\section*{Kink threshold drop in a floating partially depleted body}

I treat an n-channel transistor on a p-type silicon film with no body contact. The source is the zero of potential. $V_{BS}$ is the potential of the neutral body relative to the source, so a positive value biases the body--source junction forward. Currents are written as positive magnitudes, $q$ is the elementary charge, and $v_t=k_BT/q$.

\subsection*{Problem 1. Threshold voltage at a given body bias}

The film has uniform acceptor density $N_A$, thickness $t_f$ and permittivity $\varepsilon_s$. The gate oxide has capacitance $C_{ox}$ per area. I assume one-dimensional depletion under the gate, a sharp depletion edge, flat bands at the buried oxide and Boltzmann statistics. Threshold is reached when the surface electron density at the source end equals $N_A$. Find the threshold voltage $V_T(V_{BS})$ and the film thickness it requires.

\textbf{Solution.} Let $x$ run from the gate oxide into the film, and let $\psi$ be the potential relative to the neutral body. For $0<x<W$ the charge density is $-qN_A$, and both $\psi$ and $\psi'$ vanish at $x=W$. Two integrations of Poisson's equation give
\begin{equation}
\psi(x)=\frac{qN_A}{2\varepsilon_s}(W-x)^2,\qquad
\psi_s=\psi(0)=\frac{qN_AW^2}{2\varepsilon_s}.
\end{equation}
The magnitude of the depletion charge per area is therefore
\begin{equation}
Q_d=qN_AW=\sqrt{2\varepsilon_s qN_A\psi_s}.
\end{equation}

The electrons at the source end are in equilibrium with the source. Their density follows the potential relative to the source, which at the surface is $\psi_s+V_{BS}$. At $V_{BS}=0$ the neutral body holds $n_i^2/N_A$ electrons per volume, where $n_i$ is the intrinsic density. The threshold condition is thus
\begin{equation}
\frac{n_i^2}{N_A}\exp\!\left(\frac{\psi_s+V_{BS}}{v_t}\right)=N_A
\quad\Longrightarrow\quad
\psi_s=2\phi_F-V_{BS},\qquad \phi_F=v_t\ln\frac{N_A}{n_i}.
\end{equation}

I leave the inversion charge out of the gate balance at threshold. The gate--body voltage is then $V_{FB}+\psi_s+Q_d/C_{ox}$, with $V_{FB}$ the flat-band voltage. Adding $V_{BS}$ refers it to the source:
\begin{equation}
V_T(V_{BS})=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F-V_{BS}},\qquad
\gamma=\frac{\sqrt{2\varepsilon_s qN_A}}{C_{ox}}.
\end{equation}
The square root requires $V_{BS}<2\phi_F$ for a depletion layer of finite width.

The derivation needs a neutral region behind the depletion edge, hence $t_f>W$. At threshold
\begin{equation}
W(V_{BS})=\sqrt{\frac{2\varepsilon_s(2\phi_F-V_{BS})}{qN_A}},
\end{equation}
which shrinks as $V_{BS}$ rises. A film that satisfies $t_f>W(0)$ therefore stays partially depleted at threshold for every $0\le V_{BS}<2\phi_F$.

\subsection*{Problem 2. Body potential from the hole balance}

The channel electron current $I_{ch}$ enters the high-field region at the drain and leaves it as $MI_{ch}$. All the generated holes reach the neutral body. They leave through the source junction, whose current is $I_0[\exp(V_{BS}/mv_t)-1]$ with ideality factor $m$. I set gate leakage, drain-junction leakage and bipolar gain to zero. Find the steady $V_{BS}$ at fixed $I_{ch}$ and $M$, and show that the body settles there.

\textbf{Solution.} Each ionisation event creates one electron and one hole. The surplus electron current $(M-1)I_{ch}$ thus equals the hole current into the body. With a body capacitance $C_b>0$, charge conservation reads
\begin{equation}
C_b\frac{dV_{BS}}{dt}=(M-1)I_{ch}-I_0\left[\exp\!\left(\frac{V_{BS}}{mv_t}\right)-1\right].
\end{equation}
Setting the left side to zero gives
\begin{equation}
V_{BS}=mv_t\ln(1+r),\qquad r=\frac{(M-1)I_{ch}}{I_0}.
\end{equation}

The right side of the charge equation falls strictly with $V_{BS}$, so this root is unique. Below it the body charges up, and above it the body discharges. The junction conductance at the root is
\begin{equation}
G_j=\frac{I_0}{mv_t}\exp\!\left(\frac{V_{BS}}{mv_t}\right)=\frac{I_0+(M-1)I_{ch}}{mv_t},
\end{equation}
and a small deviation decays with the time constant $C_b/G_j$.

\subsection*{Problem 3. What negligible bipolar gain means}

Source, body and drain also form a bipolar transistor. Let a hole current $I_B$ through the source junction draw an electron current $\beta I_B$ from source to drain, with constant $\beta$. These electrons cross the same high-field region and are multiplied by the same $M$. Bound the error that Problem 2 makes by setting $\beta=0$.

\textbf{Solution.} The current entering the high-field region is now $I_{ch}+\beta I_B$. The steady hole balance becomes
\begin{equation}
(M-1)(I_{ch}+\beta I_B)=I_B
\quad\Longrightarrow\quad
I_B=\frac{(M-1)I_{ch}}{1-b},\qquad b=\beta(M-1).
\end{equation}
A finite positive $I_B$ requires $b<1$. In the formula for $V_{BS}$, the ratio $r$ is replaced by $r/(1-b)$. The body potential rises by
\begin{equation}
\delta V=mv_t\ln\frac{1+r/(1-b)}{1+r}
=mv_t\left[-\ln(1-b)+\ln\!\left(1-\frac{b}{1+r}\right)\right].
\end{equation}
The last logarithm is negative for $0<b<1$, so
\begin{equation}
0<\delta V<-mv_t\ln(1-b).
\end{equation}
The bound tends to zero with $b$. The condition for dropping the gain is therefore $\beta(M-1)\ll1$, with $M-1$ as a factor beside $\beta$.

\subsection*{Problem 4. The threshold drop and its growth with multiplication}

Combine Problems 1 and 2 into the threshold drop $\Delta V_T=V_T(0)-V_T(V_{BS})$. Find how it responds to $M-1$ at fixed $I_{ch}$.

\textbf{Solution.} $V_{FB}$ and $2\phi_F$ cancel in the difference, which leaves
\begin{equation}
\Delta V_T=\gamma\left[\sqrt{2\phi_F}-\sqrt{2\phi_F-mv_t\ln(1+r)}\right].
\end{equation}
This is the change of depletion charge divided by $C_{ox}$. The condition $V_{BS}<2\phi_F$ turns into a ceiling on the multiplication:
\begin{equation}
M-1<\frac{I_0}{I_{ch}}\left[\exp\!\left(\frac{2\phi_F}{mv_t}\right)-1\right].
\end{equation}

At fixed $I_{ch}$ the ratio $r$ is proportional to $M-1$. Differentiation gives
\begin{equation}
\frac{\partial\Delta V_T}{\partial\ln(M-1)}
=\frac{\gamma mv_t}{2\sqrt{2\phi_F-V_{BS}}}\;\frac{r}{1+r}>0.
\end{equation}
For $r\to0$ the drop itself is linear, $\Delta V_T\to\gamma mv_t\,r/(2\sqrt{2\phi_F})$. For $r\gg1$ the body potential gains $mv_t\ln10$ for each tenfold rise of $M-1$. If $M$ rises with drain bias, the threshold at fixed $I_{ch}$ falls with drain bias. That fall is the origin of the kink.

\subsection*{Problem 5. Feedback through the channel current}

The drop raises $I_{ch}$, and $I_{ch}$ feeds the drop. I assume $I_{ch}=g(V_{GS}-V_T)$ at the drain bias of interest, with $g$ independent of $V_{BS}$. The gate and drain voltages and $M$ are held fixed. Relate $I_{ch}$ to the current $I_t$ of the same device with its body tied to the source, and find the condition for local stability.

\textbf{Solution.} Tying the body to the source sets $V_{BS}=0$. Subtracting the two current laws at equal gate voltage gives
\begin{equation}
I_{ch}-I_t=g\,\Delta V_T.
\end{equation}
The current in $r$ is the larger one, which flows after the threshold has dropped. The tied-body device conducts if $I_{ch}>g\,\Delta V_T$.

For stability I perturb the charge equation by $\delta$ about the steady $V_{BS}$. The hole supply now changes as well, because $d\Delta V_T/dV_{BS}=\gamma/(2\sqrt{2\phi_F-V_{BS}})$. This yields
\begin{equation}
C_b\frac{d\delta}{dt}=-G_j(1-\lambda)\,\delta,\qquad
\lambda=\frac{(M-1)g\gamma}{2G_j\sqrt{2\phi_F-V_{BS}}}.
\end{equation}
The steady state is locally stable for $\lambda<1$.

\subsection*{Problem 6. A short device near its full drain bias}

A device with a gate length of 250 nm has $M-1$ equal to 10⁻³ near a drain bias of 2.5 V, at 300 K. Find its kink threshold drop and the accompanying step in channel current.

\textbf{Solution.} The gate length enters through the given multiplication and the assumed currents. I complete the model with these assumed parameters:
\begin{itemize}
\item film: $N_A$ of 5 × 10¹⁷ cm$^{-3}$, $n_i$ of 10¹⁰ cm$^{-3}$, relative permittivity 11.7, thickness 100 nm;
\item gate oxide: relative permittivity 3.9, thickness 5 nm;
\item source junction: $m$ of 1.5, $I_0$ of 1 pA, $\beta$ of 10;
\item channel: $I_{ch}$ of 5 mA with the body floating, $g$ of 2.5 mA/V.
\end{itemize}

\emph{Film and oxide.} I find $2\phi_F$ of 0.917 V and $\gamma$ of 0.590 V$^{1/2}$. The depletion width at threshold with zero body bias is 48.7 nm. It is smaller than the film thickness, so the body is partially depleted.

\emph{Body potential.} The hole current is 5 $\mu$A, and the ratio $r$ is 5.00 × 10⁶. The balance gives
\begin{equation}
V_{BS}=mv_t\ln(1+r),
\end{equation}
which is 0.598 V and lies below $2\phi_F$. The corresponding ceiling on $M-1$ is 3.68, above the given value. The assumed bipolar gain would raise $V_{BS}$ by less than 0.390 mV.

\emph{Threshold.} Inserting these values into
\begin{equation}
\Delta V_T=\gamma\left[\sqrt{2\phi_F}-\sqrt{2\phi_F-V_{BS}}\right]
\end{equation}
gives a threshold drop of 232 mV for the model device.

\emph{Current.} The step $g\,\Delta V_T$ is 0.580 mA. With its body tied to the source, the device would carry 4.42 mA at the same gate and drain voltages. The feedback ratio $\lambda$ is 0.0101, below one, so the floating state is locally stable.

\emph{Sensitivity.} Repeating the calculation at the same $I_{ch}$ and $I_0$ gives

\begin{center}
\begin{tabular}{ccc}
$M-1$ & $V_{BS}$ (V) & $\Delta V_T$ (mV)\\ \hline
1.00 × 10⁻⁴ & 0.509 & 188\\
10⁻³ & 0.598 & 232\\
0.0100 & 0.687 & 282
\end{tabular}
\end{center}

Since $M-1$ and $I_0$ enter through $r$, a tenfold smaller $I_0$ at the original multiplication gives the same $V_{BS}$ and $\Delta V_T$ as the last row. The second tenfold step in $M-1$ lowers the threshold by more than the first, because the slope $\gamma/(2\sqrt{2\phi_F-V_{BS}})$ grows as the depletion layer shrinks.

The plot below shows $\Delta V_T$ against $M-1$ for three values of $I_0$, with $I_{ch}$ held at 5 mA and the film, the oxide, $m$ and the temperature unchanged. Each curve steepens towards larger $M-1$ on the logarithmic axis. A smaller $I_0$ moves the curve to the left, so the same drop is reached at a proportionally smaller $M-1$.

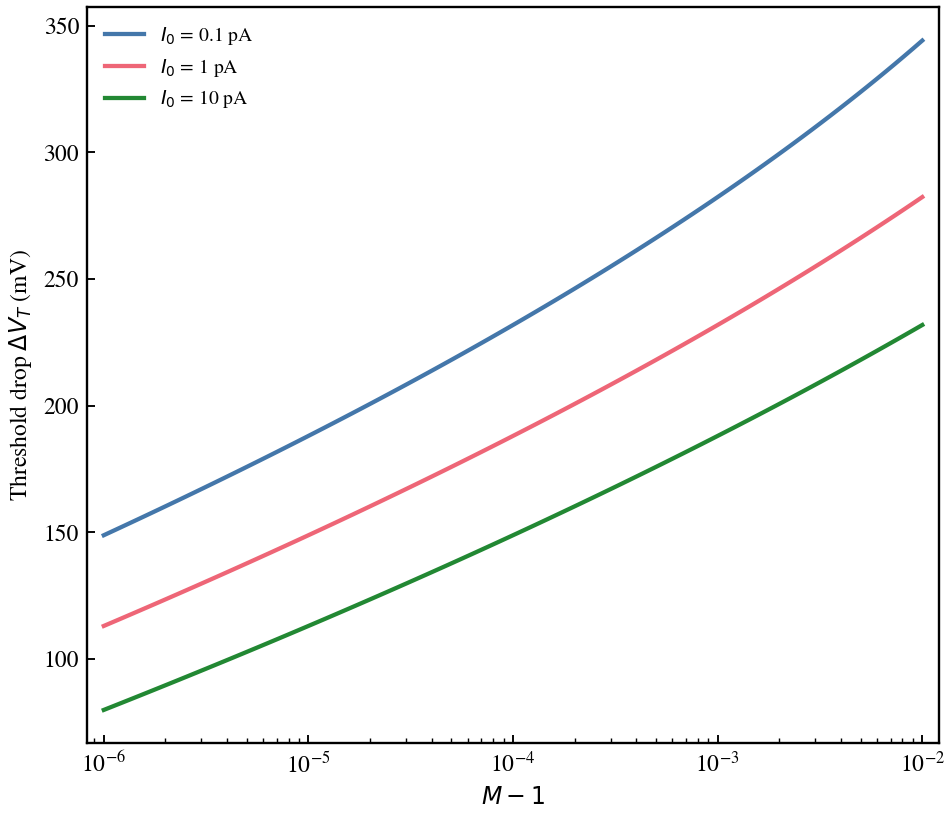

